## Phase operators of a trapped Be⁺ ion and their response to trap and preparation

### The model and the question

A Be⁺ ion of mass $m$ and charge $q$, equal to the elementary charge, moves along the axis $z$ of a trap. The model is one harmonic mode of angular frequency $\omega$, without damping and without coupling to the internal state of the ion. With

$$z=z_0(a+a^\dagger),\qquad z_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad [a,a^\dagger]=1,\qquad N=a^\dagger a,$$

the Hamiltonian is $H=\hbar\omega(N+\tfrac12)$. Its eigenstates $|n\rangle$, $n=0,1,2,\dots$, form an orthonormal basis with $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a|0\rangle=0$.

A uniform static electric field $F>0$ along $z$ adds the energy $-qFz$ and moves the minimum of the well to $d=qF/m\omega^2$. The ion is prepared in the ground state of this shifted well, and the field is switched off instantaneously at $t=0$. Up to a constant the shifted Hamiltonian is $\hbar\omega(a^\dagger-\alpha)(a-\alpha)$ with $\alpha=d/2z_0$. The ion is therefore left in the coherent state $|\alpha\rangle$, defined by $a|\alpha\rangle=\alpha|\alpha\rangle$, whose occupation probabilities are Poissonian:

$$p_n=e^{-\bar n}\frac{\bar n^{\,n}}{n!},\qquad \bar n=\alpha^2=\frac{q^2F^2}{2\hbar m\omega^3},\qquad \Delta N=\alpha. \tag{1}$$

Here and below $\Delta$ denotes a standard deviation, and $\delta$ denotes a change from the reference case.

The reference case is ⁹Be⁺ with mass 9.012 amu, an assumed trap frequency $\omega/2\pi$ of 2 MHz and an assumed field of 0.6 V/m. All numbers that follow belong to this model. They begin with $z_0=$ 16.7 nm, $d=$ 40.7 nm, $\alpha=$ 1.21 and $\bar n=$ 1.48.

**Question.** How do the sharpness of the phase of the motion and the failure of its phase operator to be unitary respond, in sign and in size, to each of these changes?

1. The field is doubled.
2. The trap frequency is doubled.
3. The ion is replaced by the heavier isotope ¹⁰Be⁺.
4. The ion starts in a thermal state of the shifted well.
5. The state is examined a quarter of a period later.

### The phase operators

We define the phase factor $E$ by the polar decomposition $a=E\sqrt N$. Applied to $|n\rangle$ with $n\ge1$, this requires $E|n\rangle=|n-1\rangle$ and leaves $E|0\rangle$ open. The images of the states with $n\ge1$ already make up the whole basis. A unitary $E$ would have to send $|0\rangle$ to a unit vector orthogonal to every basis state, and there is no such vector. With the convention $E|0\rangle=0$ we obtain the Susskind–Glogower operator

$$E=\sum_{n=0}^\infty|n\rangle\langle n+1|=(N+1)^{-1/2}a. \tag{2}$$

Multiplying out the sums, with $P_0=|0\rangle\langle0|$, gives

$$EE^\dagger=1,\qquad E^\dagger E=1-P_0,\qquad [N,E]=-E. \tag{3}$$

Thus $E^\dagger$ preserves the norm of every state, whereas $E$ deletes the ground-state component.

The obstruction does not depend on the polar decomposition. Call a self-adjoint operator $\phi$ conjugate to $N$ if $U=e^{i\phi}$ obeys

$$e^{i\theta N}Ue^{-i\theta N}=e^{-i\theta}U\quad\text{for all real }\theta,$$

which is the exponentiated form of $[N,\phi]=i$. The matrix element between $\langle n|$ and $|0\rangle$ reads $(e^{in\theta}-e^{-i\theta})\langle n|U|0\rangle=0$. Since $n=-1$ is not in the spectrum, all components of $U|0\rangle$ vanish, which contradicts the unitarity of $U$. No self-adjoint phase conjugate to $N$ in this sense exists.

The Hermitian and anti-Hermitian parts of $E$ supply two bounded observables, the cosine and the sine:

$$C=\frac{E+E^\dagger}{2},\qquad S=\frac{E-E^\dagger}{2i}.$$

From (3), its adjoint $[N,E^\dagger]=E^\dagger$, and $[E,E^\dagger]=P_0$ we find

$$[N,C]=-iS,\qquad [N,S]=iC,\qquad [C,S]=\frac i2P_0,\qquad C^2+S^2=1-\frac12P_0. \tag{4}$$

For states with finite $\Delta N$, Robertson's inequality $\Delta A\,\Delta B\ge\tfrac12|\langle[A,B]\rangle|$ then gives

$$\Delta N\,\Delta C\ge\tfrac12|\langle S\rangle|,\qquad \Delta N\,\Delta S\ge\tfrac12|\langle C\rangle|,\qquad \Delta C\,\Delta S\ge\tfrac14p_0, \tag{5}$$

where $p_0=\langle P_0\rangle$.

### Two measures of the response

The first measure is the ground-state probability $p_0$. By (3) it equals $1-\langle E^\dagger E\rangle$, the defect of unitarity in the given state, and by (4) it fixes the mean commutator $\langle[C,S]\rangle=ip_0/2$.

The second is the phase sharpness $R=|\langle E\rangle|$, for which $R^2=\langle C\rangle^2+\langle S\rangle^2$. It vanishes in every number state. The last identity in (4) ties both measures to the summed variance of cosine and sine:

$$V=(\Delta C)^2+(\Delta S)^2=1-\tfrac12p_0-R^2. \tag{6}$$

Two upper bounds on $R$ follow. The Cauchy–Schwarz inequality gives $R^2\le\langle E^\dagger E\rangle=1-p_0$. Squaring and adding the first two relations in (5) gives $(\Delta N)^2V\ge R^2/4$, into which (6) can be inserted. Together these yield

$$R\le R_+,\qquad R_+^2=\min\left\{1-p_0,\ \left(1-\frac{p_0}{2}\right)\frac{4(\Delta N)^2}{1+4(\Delta N)^2}\right\}. \tag{7}$$

A sharpness close to 1 therefore requires both a small ground-state probability and a wide number distribution.

For a coherent state of complex amplitude $\beta$, take the weights $p_n$ of (1) with $\bar n=|\beta|^2$. The second form of (2) and the recursion $\bar n\,p_n=(n+1)p_{n+1}$ give

$$\langle\beta|E|\beta\rangle=\beta\sum_n\frac{p_n}{\sqrt{n+1}}=\frac{M(|\beta|^2)}{\beta^*},\qquad M(\bar n)=\sum_np_n\sqrt n. \tag{8}$$

The argument of $\langle E\rangle$ is thus that of $\beta$. For the prepared state, $\beta=\alpha$ and

$$p_0=e^{-\bar n},\qquad R=\alpha\sum_n\frac{p_n}{\sqrt{n+1}}\ \ge\ R_-=\sqrt{\frac{\bar n}{1+\bar n}}, \tag{9}$$

where the lower bound is Jensen's inequality for the convex function $(n+1)^{-1/2}$. For a coherent state the bounds $R_-$ and $R_+$ bracket $R$ without any summation.

The sign of a response follows from the derivative of $R$. Since $dp_n/d\bar n=p_{n-1}-p_n$, with $p_{-1}=0$, a sequence $g_n$ of at most polynomial growth obeys

$$\frac{d}{d\bar n}\sum_np_ng_n=\sum_np_n\,(g_{n+1}-g_n). \tag{10}$$

Differentiating $R=M/\alpha$ gives $dR/d\alpha=2M'-M/\bar n$, in which $p_n$ has the coefficient $2(\sqrt{n+1}-\sqrt n)-1/\sqrt{n+1}$. Over a common denominator the numerator of this coefficient is a square:

$$\frac{dR}{d\alpha}=\sum_np_n\frac{\left(\sqrt{n+1}-\sqrt n\right)^2}{\sqrt{n+1}}>0. \tag{11}$$

Hence the **sign rule for coherent states**: a change that raises $\bar n$ raises $R$ and lowers $p_0$, and a change that lowers $\bar n$ does the opposite.

Compared with its bounds $R_+$ of (7) and $R_-$ of (9), the sharpness $R$ of a coherent state stays between the two and closer to the upper one, as the plot against $\bar n$ shows. It rises steadily toward 1 while the defect $p_0$ falls toward 0. A change of field, frequency or mass only moves the state along these curves, away from the reference value $\bar n=$ 1.48 marked by the vertical line.

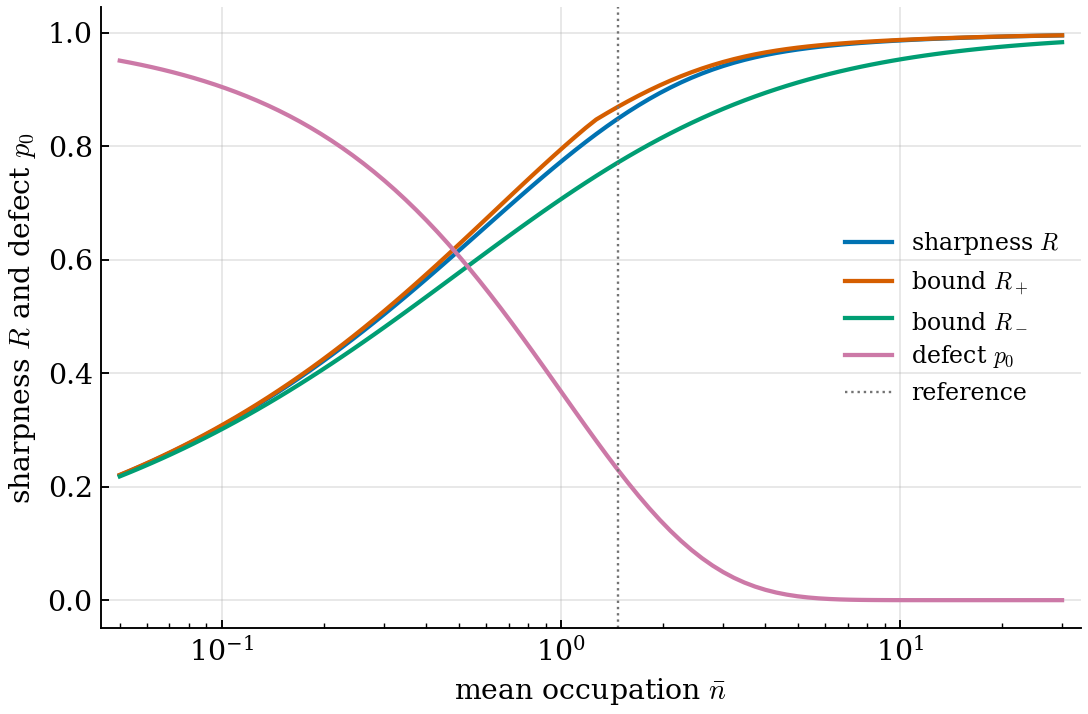

In the reference case (9) and (6) give $p_0=$ 0.229, $R=$ 0.849 and $V=$ 0.164. The sharpness lies between $R_-=$ 0.772 and $R_+=$ 0.870.

### Change 1: the field is doubled

*Reasoning.* The displacement $d$ doubles and $z_0$ stays the same, so $\bar n$ grows fourfold. By the sign rule the phase becomes sharper and the defect of unitarity shrinks; because $p_0=e^{-\bar n}$, the new defect is the fourth power of the old one. At the new $\bar n$ the bounds (7) and (9) confine $R$ between 0.925 and 0.979. The predicted gain is therefore at least 0.075 and at most 0.13.

*Calculation.* With $\bar n=$ 5.90, equation (9) gives $p_0=$ 0.00273 and $R=$ 0.976, a gain of 0.127. The summed variance falls to 0.0454. The mean commutator of $C$ and $S$ is reduced by a factor of 83.6, while $\Delta N$ doubles. The sharper phase comes with a wider number distribution, and cosine and sine come closer to commuting on average.

### Change 2: the trap frequency is doubled

*Reasoning.* Two effects compete. At fixed field the stiffer well divides the displacement by 4, and it divides the ground-state width $z_0$ by $\sqrt2$. The first effect is the larger, so $\alpha=d/2z_0$ falls by $2\sqrt2$ and $\bar n$ by 8. The phase becomes less sharp although the wave packet is narrower in position. The defect rises to the eighth root of its reference value, and the bounds confine $R$ between 0.395 and 0.410. Here $R_+$ is set by the first entry in (7), which comes directly from $E^\dagger E=1-P_0$.

*Calculation.* With $\bar n=$ 0.184 we obtain $p_0=$ 0.832 and $R=$ 0.407, a loss of 0.442. The summed variance rises to 0.418. Applying $E$ to this state removes more than half of its squared norm.

*The same change at fixed displacement.* If the field is raised fourfold along with the frequency, $d$ keeps its value and the narrowing of $z_0$ acts alone. Then $\bar n$ doubles, the defect is squared, and the sign of the response is reversed. The bounds place $R$ between 0.864 and 0.948. Equation (9) gives $p_0=$ 0.0523 and $R=$ 0.940, a gain of 0.0908.

### Change 3: a heavier isotope

*Reasoning.* Let the mass become $m'=$ 10.013 amu, with the field and the spring constant $m\omega^2$ held fixed. The displacement is unchanged, while $\omega\propto m^{-1/2}$ and $z_0\propto m^{-1/4}$. Thus $\bar n\propto m^{1/2}$, and the heavier ion has the sharper phase and the smaller defect. To first order in $\delta\ln\bar n$, equations (9) and (11) give

$$\delta R\simeq\frac\alpha2\frac{dR}{d\alpha}\,\delta\ln\bar n,\qquad \delta p_0\simeq-\bar n\,p_0\,\delta\ln\bar n. \tag{12}$$

In the reference state $\tfrac12\alpha\,dR/d\alpha=$ 0.176 and $\bar np_0=$ 0.337. The mass change gives $\delta\ln\bar n=\tfrac12\ln(m'/m)=$ 0.0527. We therefore predict $\delta R\simeq$ +0.00927 and $\delta p_0\simeq$ −0.0178.

*Calculation.* The trap frequency falls to 1.90 MHz, and (1) gives $\bar n=$ 1.56. Equation (9) then yields $\delta R=$ +0.00911 and $\delta p_0=$ −0.0175. Both first-order predictions agree with these values to within 3 percent.

*The same change at fixed frequency.* If the well is stiffened so that $\omega$ keeps its value, (1) gives $\bar n\propto1/m$. The change in $\ln\bar n$ is then opposite in sign and twice as large, so (12) predicts $\delta R\simeq$ −0.0185. The full sum gives $\delta R=$ −0.0192, and the defect rises to 0.265.

### Change 4: a thermal initial state

Let the ion be in thermal equilibrium in the shifted well before the field is switched off, with an assumed mean occupation $\nu=$ 0.1 of that well. By $\nu=1/(e^{\hbar\omega/k_BT}-1)$ this corresponds to a temperature of 4.00 × 10⁻⁵ K. The state is a Gaussian mixture of coherent states,

$$\rho=\int\frac{d^2\beta}{\pi\nu}\,e^{-|\beta-\alpha|^2/\nu}\,|\beta\rangle\langle\beta|, \tag{13}$$

where $d^2\beta$ is the area element of the complex plane. For $\alpha=0$ the angular integral removes the off-diagonal elements in the number basis, and the radial integral gives the Boltzmann weights $\nu^n/(1+\nu)^{n+1}$. Shifting the well moves the centre of the Gaussian to $\alpha$. We keep the symbol $\bar n$ for $\alpha^2$, so that now $\langle N\rangle=\bar n+\nu$.

*Reasoning.* The mean occupation rises, but the sign rule does not apply, because $\rho$ is not a coherent state. Denote the Gaussian average in (13) by a bar. The deviation $\eta=\beta-\alpha$ has $\overline\eta=0$, $\overline{\eta^2}=0$ and $\overline{|\eta|^2}=\nu$. To first order in $\nu$, the average of a smooth function $f$ therefore changes by $\nu\,\partial_\beta\partial_{\beta^*}f$, evaluated at $\beta=\alpha$.

For the sharpness, $f=M(|\beta|^2)/\beta^*$ by (8). The derivative with respect to $\beta$ gives $M'$, and the derivative with respect to $\beta^*$ then gives $\beta M''$. Using (10) twice, we find

$$\delta R\simeq\nu\alpha\sum_np_n\left(\sqrt{n+2}-2\sqrt{n+1}+\sqrt n\right)<0. \tag{14}$$

Each bracket is negative because the square root is concave. To first order, thermal occupation thus lowers the sharpness at every $\alpha>0$.

For the defect, $f=e^{-|\beta|^2}$, and the same two derivatives give

$$\delta p_0\simeq\nu\,(\bar n-1)\,e^{-\bar n}. \tag{15}$$

The sign changes at $\bar n=1$. For $\bar n>1$, the members of the mixture that lie nearer the origin gain more ground-state probability than the others lose. The reference state has $\bar n>1$, so we predict $\delta p_0\simeq$ +0.0109 together with $\delta R\simeq$ −0.0224.

*Calculation.* Completing the square in (13) gives, for $s\ge0$,

$$\overline{e^{-s|\beta|^2}}=\frac{e^{-s\bar n/(1+s\nu)}}{1+s\nu},\qquad \overline{\beta\,e^{-s|\beta|^2}}=\frac{\alpha\,e^{-s\bar n/(1+s\nu)}}{(1+s\nu)^2}. \tag{16}$$

The first average at $s=1$ is the defect:

$$p_0=\frac{e^{-\bar n/(1+\nu)}}{1+\nu}. \tag{17}$$

For the sharpness, insert $(n+1)^{-1/2}=(2/\sqrt\pi)\int_0^\infty e^{-(n+1)u^2}du$ into (8). The Poisson sum becomes $\sum_np_ne^{-nu^2}=e^{-s|\beta|^2}$ with $s=1-e^{-u^2}$, and the second average in (16) gives

$$R=\frac{2\alpha}{\sqrt\pi}\int_0^\infty\frac{du}{(1+s\nu)^2}\,\exp\left(-u^2-\frac{s\bar n}{1+s\nu}\right). \tag{18}$$

Equations (17) and (18) yield $p_0=$ 0.238 and $R=$ 0.828, that is, $\delta p_0=$ +0.00905 and $\delta R=$ −0.0218. Both signs are as predicted. Both are opposite to those obtained, by the sign rule, when the same energy $\nu\hbar\omega$ is added through a larger displacement. In the stiff trap of change 2 at fixed field, where $\bar n<1$, the same $\nu$ changes the defect by −0.0628, with the reversed sign that (15) predicts.

### Change 5: a quarter of a period later

*Reasoning.* Return to the coherent reference state. In the Heisenberg picture the commutators (4) give $\dot C=i\omega[N,C]=\omega S$ and $\dot S=i\omega[N,S]=-\omega C$, so

$$C(t)=C\cos\omega t+S\sin\omega t,\qquad S(t)=S\cos\omega t-C\sin\omega t. \tag{19}$$

This rotation preserves $R$ and $V$. The quantities $p_0$ and $\Delta N$ are also constant, because $P_0$ and $N$ commute with $H$. What changes is the division of $V$ between cosine and sine.

At $t=0$ the mean $\langle E\rangle$ is real, so $\langle C\rangle=R$ and $\langle S\rangle=0$, and the first relation in (5) places no restriction on $\Delta C$. At $t=\pi/2\omega=$ 125 ns we have $\langle S\rangle=-R$, and the same relation demands

$$\Delta C\ge\frac{R}{2\alpha}. \tag{20}$$

The right side equals 0.350. At $t=0$ the second relation in (5) imposes this same lower bound on $\Delta S$, so by (6) the initial $\Delta C$ cannot exceed $\sqrt{V-R^2/4\bar n}=$ 0.204. This ceiling lies below the later floor (20). The spread of the cosine must therefore grow, by at least 0.145.

*Calculation.* From (2), $E^2=[(N+1)(N+2)]^{-1/2}a^2$, so at $t=0$

$$Q=\langle E^2\rangle=\bar n\sum_n\frac{p_n}{\sqrt{(n+1)(n+2)}}.$$

Squaring the definitions of $C$ and $S$ and using (3) gives the initial variances

$$(\Delta C)^2=\frac{1+Q}{2}-\frac{p_0}{4}-R^2,\qquad (\Delta S)^2=\frac{1-Q}{2}-\frac{p_0}{4}. \tag{21}$$

With $Q=$ 0.604 the initial spreads are $\Delta C=$ 0.153 and $\Delta S=$ 0.375. By (19) they are exchanged after a quarter of a period, so $\Delta C$ grows by 0.222. At that time $\Delta N\,\Delta C=$ 0.456, against the bound $\tfrac12|\langle S\rangle|=$ 0.425. At both times $\Delta C\,\Delta S=$ 0.05730, which exceeds the bound $p_0/4=$ 0.05717 of (5) by less than 1 percent.

### The responses compared

| Case | $\langle N\rangle$ | Defect $p_0$ | Sharpness $R$ | Summed variance $V$ |
|---|---|---|---|---|
| Reference | 1.48 | 0.229 | 0.849 | 0.164 |
| Field doubled | 5.90 | 0.00273 | 0.976 | 0.0454 |
| Frequency doubled, field fixed | 0.184 | 0.832 | 0.407 | 0.418 |
| Frequency doubled, displacement fixed | 2.95 | 0.0523 | 0.940 | 0.0898 |
| Heavier isotope, spring constant fixed | 1.56 | 0.211 | 0.859 | 0.157 |
| Heavier isotope, frequency fixed | 1.33 | 0.265 | 0.830 | 0.178 |
| Thermal initial state | 1.58 | 0.238 | 0.828 | 0.196 |
| Quarter of a period later | 1.48 | 0.229 | 0.849 | 0.164 |

For the coherent preparation, field, frequency and mass act on $p_0$ and $R$ through the single combination $\bar n\propto F^2/m\omega^3$, so the sign of a response depends on which other quantities are held fixed. The operator identities (3) and (4) contain none of these parameters; a change of trap or preparation alters the weight $p_0$ with which the projector $P_0$ enters the averages. By (17) this weight is positive for all finite $\bar n$ and $\nu$, so in each of these states $\langle E^\dagger E\rangle<1$ and $\langle[C,S]\rangle\ne0$.